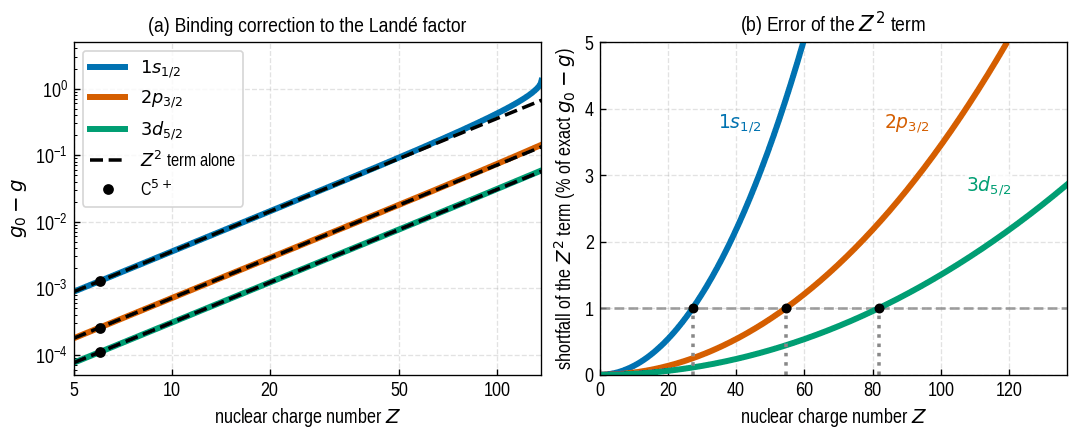

The curves show how far binding lowers an electron's $g$ factor below its Landé value $g_0$ in one-electron ions. They come from the Dirac equation with a fixed point nucleus, without radiative corrections.

**1. Read the slope in (a).** Both axes are logarithmic, so a power law is a straight line. Follow a dashed line from $Z=10$ to $Z=100$: it climbs two decades, hence $Z^2$. The solid blue curve bends away above it at high $Z$.

**2. Read across in (b).** This panel shows the percentage missed by the $Z^2$ term. Fix the error at 1% and note the three values of $Z$ below the black dots. Divide each by the first. The ratios are the principal quantum numbers $n$.

**3. Turn the ratios into a law.** The three curves are one curve, stretched sideways by $n$. These states have the largest $j$ for their $n$, and their energy depends on charge only through $Z/n$:

$$\frac{E}{mc^2}=\sqrt{1-(Z\alpha/n)^2},$$

where $\alpha\approx1/137$. The percentage error depends on this energy alone.

**4. Use it.** Where does $4f_{7/2}$ reach 1%? Multiply your blue reading by four; you should land near $Z=110$. For $2s_{1/2}$ the stretching rule fails, since its $j$ isn't the largest for $n=2$.